# Reading a tracer site and a screening radius from two channelling yields

## The task

Protons of 300 keV enter a model zinc-blende crystal of GaAs type near a ⟨110⟩ axis. The crystal holds a dilute tracer element. All tracer atoms sit at the same unknown distance $r$ from the nearest atomic string. A detector counts close encounters between protons and tracer atoms. The yield $Y$ is normalised so that a spatially homogeneous proton density gives $Y=1$.

The following readings are made for this exercise and rounded as data are. The errors are independent standard deviations.

| Reading | Value | Error |
|---|---|---|
| Yield $Y_0$, beam along the axis | 0.095 | 0.003 |
| Yield $Y_1$, beam tilted by $\psi$ | 0.263 | 0.008 |
| Tilt $\psi$ | 0.5° | 0.01° |

Two parameters are wanted: the tracer distance $r$ and the screening radius $L$ of the string potential.

## Premises

1. The proton moves in a potential $U$ averaged along the strings. Its transverse energy $E_\perp=p_\perp^2/2M+U$ is conserved, where $p_\perp$ is the momentum across the axis and $M$ the proton mass.
2. By the depth at which the tracer is probed, protons of each $E_\perp$ fill their energy shell uniformly in the four-dimensional space of transverse position and momentum.
3. The area belonging to one string is replaced by a disk of radius $r_0$, and $U$ depends on the distance from the string alone and falls outwards. A proton leaving one disk enters an equivalent one.
4. The beam is parallel and covers the entrance surface evenly. The surface is perpendicular to the axis, and crossing it leaves $p_\perp$ unchanged.

## Why the density is uniform

Fix a position $\mathbf r$ with $U(\mathbf r)<E_\perp$. Transverse momenta with energy below $E_\perp$ fill a disk of area

$$\pi p_\perp^2=2\pi M\,[E_\perp-U(\mathbf r)].$$

A thin energy shell of width $dE_\perp$ therefore occupies the momentum area $2\pi M\,dE_\perp$. The potential has dropped out: every accessible position carries the same weight. Where $U(\mathbf r)>E_\perp$, there is no real momentum and the weight is zero. Normalising to one proton per cell gives

$$P(\mathbf r)=\begin{cases}1/A(E_\perp), & U(\mathbf r)<E_\perp\\ 0, & U(\mathbf r)>E_\perp,\end{cases}$$

where $A(E_\perp)$ is the accessible area of the cell. The shape of $U$ acts through the boundary and size of this area, and not through any variation of density inside it.

## From density to yield

Use the area fraction $s=r^2/r_0^2$ as the coordinate. It runs from 0 at the string to 1 at the cell edge, and equal steps in $s$ are equal areas. Evenly spread entry points are therefore uniform in their own coordinate $x=r_{\rm in}^2/r_0^2$.

A proton entering at $x$ can approach the string down to some coordinate $u(x)$. Its accessible area is $\pi r_0^2(1-u)$. It reaches the tracer if $u(x)<s$. Averaging over entry points gives

$$Y=\int_{u(x)<s}\frac{dx}{1-u(x)},\qquad 0<x<1.$$

**Aligned beam.** The proton enters without transverse kinetic energy, so it can come no closer than its entry point: $u=x$. Hence

$$Y_0=\int_0^s\frac{dx}{1-x}=-\ln(1-s),\qquad s=1-\exp(-Y_0).$$

Within the premises, the aligned yield fixes the tracer site without knowledge of the strength or screening of $U$.

**Tilted beam.** The proton brings the transverse kinetic energy $E\sin^2\psi$, where $E$ is the beam energy. It can climb closer to the string than its entry point. How much closer depends on the potential, so the second reading carries information about $L$.

## The string potential

Let each string atom of atomic number $Z$ act on a proton at distance $R$ through

$$V(R)=\frac{Ze^2}{4\pi\varepsilon_0}\left(\frac1R-\frac1{\sqrt{R^2+L^2}}\right).$$

Averaging along a string with atomic spacing $d$ gives

$$U(r)=W\ln\!\left(1+\frac{L^2}{r^2}\right),\qquad W=\frac{Ze^2}{4\pi\varepsilon_0 d}.$$

This is Lindhard's standard form. The model uses an assumed cube edge $a=$ 5.6 Å. It also replaces the Ga and As strings, with atomic numbers 31 and 33, by identical strings with the mean value of $Z$.

Along ⟨110⟩ the spacing in one string is $d=a/\sqrt2$. The cube contains eight atoms, so the area per string is the volume per atom divided by $d$:

$$\pi r_0^2=\frac{a^3}{8d}.$$

These inputs give $d=$ 3.96 Å, $r_0=$ 1.33 Å and $W=$ 116 eV.

## The tilted yield in closed form

Define

$$t=\frac{E\sin^2\psi}{W},\qquad g=\exp(t),\qquad b=\frac{L^2}{r_0^2},\qquad k=\frac{g-1}{b}.$$

At closest approach all transverse energy is potential energy. Conservation therefore reads

$$\ln\!\left(1+\frac bu\right)=\ln\!\left(1+\frac bx\right)+t.$$

Solving for the entry coordinate gives

$$x=\frac{g\,u}{1-ku},\qquad \frac{dx}{du}=\frac{g}{(1-ku)^2}.$$

The last entry point from which the tracer can be reached is $x_*=gs/(1-ks)$, provided that this lies between 0 and 1. Changing the integration variable from $x$ to $u$ then gives

$$Y_1=g\,J(s,k),\qquad J(s,k)=\int_0^s\frac{du}{(1-u)(1-ku)^2}.$$

Partial fractions yield, for $k\ne1$,

$$J(s,k)=\frac{1}{(1-k)^2}\ln\frac{1-ks}{1-s}-\frac{ks}{(1-k)(1-ks)}.$$

The unknown screening radius enters through $k$ alone.

**Does this branch apply?** If the tracer were accessible from every entry point, the yield would be $\int_0^1dx/(1-u)\ge1$. The reading $Y_1=$ 0.263 is below 1, so $x_*<1$ and the formula applies.

**Is the solution unique?** For fixed $s$, $J$ rises with $k$ from $Y_0$ at $k=0$ to infinity as $k\to1/s$. There is exactly one positive solution if $Y_1/g>Y_0$. Here $Y_1/g=$ 0.216, which exceeds $Y_0=$ 0.095.

## Inverting the readings

**Step 1: the site.** The aligned yield gives $s=$ 0.0906, and therefore

$$r=r_0\sqrt s=0.400\ \text{Å}.$$

**Step 2: the tilt.** The transverse kinetic energy is 22.8 eV. This gives $t=$ 0.196 and $g=$ 1.22.

**Step 3: the potential.** Solving $J(s,k)=Y_1/g$ numerically gives $k=$ 6.12. Then $b=(g-1)/k=$ 0.0354, and

$$L=r_0\sqrt b=0.250\ \text{Å}.$$

**Step 4: the forward check.** Insert $L$ into the energy condition, find $u(x)$ for each entry point and integrate $1/(1-u)$ from $x=0$ to $x_*=$ 0.248. The result is $Y_1=$ 0.263, which reproduces the reading.

The radius corresponding to $x_*$ is 0.661 Å. The tilted yield depends on the potential inside this radius. Outside it, any outward-falling continuation of $U$ gives the same $Y_1$, because protons entering there cannot reach the tracer.

The tilt $\psi$ is varied in the figure, which shows the yield for three screening radii at a fixed beam energy of 300 keV and a fixed tracer distance of 0.400 Å. All three curves start at the same aligned yield and separate as the tilt grows, with the smallest $L$ giving the steepest rise. The curve for $L=$ 0.25 Å passes through both readings.

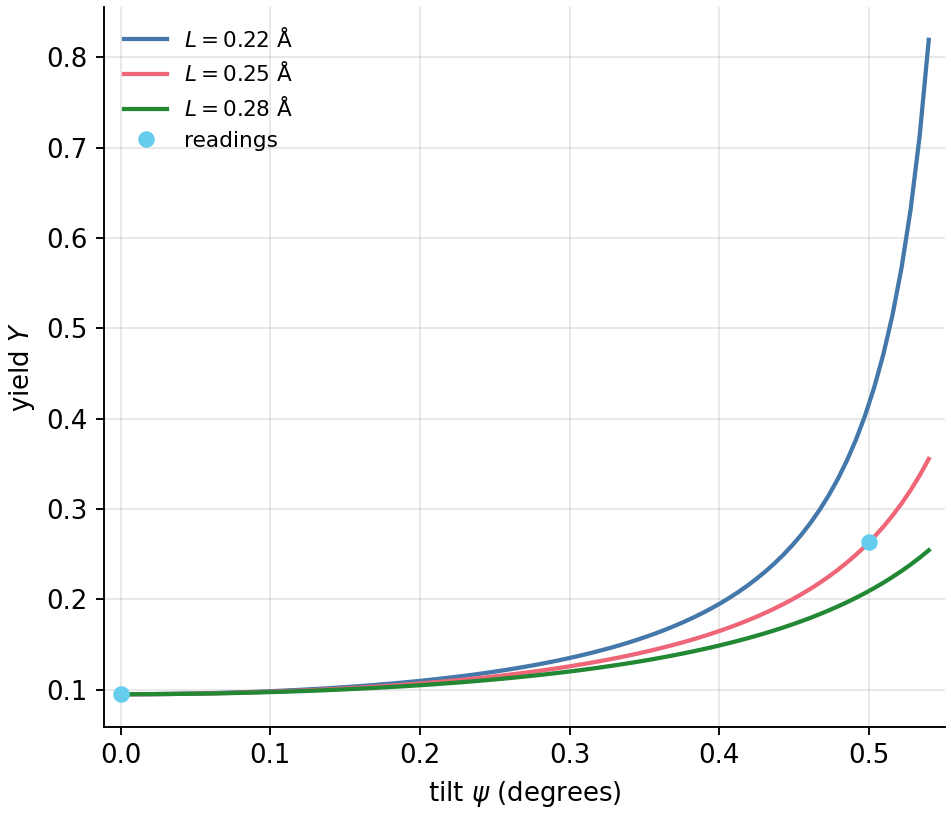

## How the errors carry through

Keep $a$ and $Z$ fixed and expand to first order in the errors of the readings.

**Tracer distance.** From $s=1-\exp(-Y_0)$ follows $\delta s=(1-s)\,\delta Y_0$. Since $r\propto\sqrt s$,

$$\frac{\delta r}{r}=\frac{1-s}{2s}\,\delta Y_0.$$

**Screening radius.** Differentiate $J(s,k)=Y_1/g$, using $\delta g=g\,\delta t$:

$$\frac{\delta Y_0}{(1-ks)^2}+J_k\,\delta k=\frac{\delta Y_1}{g}-J\,\delta t,$$

$$J_k=\frac{\partial J}{\partial k}=\int_0^s\frac{2u\,du}{(1-u)(1-ku)^3}.$$

The first term uses $\partial J/\partial s=1/[(1-s)(1-ks)^2]$ together with $\delta s$. Since $L\propto\sqrt{(g-1)/k}$,

$$\frac{\delta L}{L}=\frac12\left(\frac{g\,\delta t}{g-1}-\frac{\delta k}{k}\right).$$

Eliminating $\delta k$ gives the working formula

$$\frac{\delta L}{L}=\frac12\left[\frac{\delta Y_0}{kJ_k(1-ks)^2}-\frac{\delta Y_1}{g\,kJ_k}+\left(\frac{g}{g-1}+\frac{J}{kJ_k}\right)\delta t\right],$$

with $\delta t=2t\cot\psi\,\delta\psi$ and $\delta\psi$ in radians.

The signs have a direct reading. A larger $Y_0$ places the tracer farther out, where the measured $Y_1$ requires a smaller gain from tilting and hence a larger $L$. A larger $Y_1$ at fixed $Y_0$ requires a larger gain and hence a smaller $L$.

For one standard deviation in each reading, the magnitudes are:

| Source | Relative error of $r$ | Relative error of $L$ |
|---|---|---|
| Aligned yield $Y_0$ | 1.5 % | 2.8 % |
| Tilted yield $Y_1$ | 0 | 1.2 % |
| Tilt $\psi$ | 0 | 2.5 % |
| Combined in quadrature | 1.5 % | 3.9 % |

The aligned yield contributes most to the error of $L$, and the tilted yield least. Halving the error of $Y_0$ alone would reduce the combined relative error of $L$ to 3.1 %.

**Checking the linear step.** Repeat the complete inversion with $Y_0$ shifted by one standard deviation. An upward shift raises $L$ by 2.80 %, and a downward shift lowers it by 2.74 %. The linear formula gives 2.77 % for both.

**Shared error.** The reading $Y_0$ enters both results and moves them in the same direction. Their correlation coefficient is the $Y_0$ contribution to $\delta L/L$ divided by the combined relative error of $L$, which gives 0.70. For the ratio $L/r$, subtract the two $Y_0$ contributions before squaring. Its relative error is 3.1 %.

## Result

For the model crystal, the readings give

$$r=(0.400\pm0.006)\ \text{Å},\qquad L=(0.250\pm0.010)\ \text{Å}.$$

The quoted errors come from the two yields and the tilt. Both values are conditional on the assumed cube edge, and $L$ also on the mean string charge and the chosen form of the atomic potential.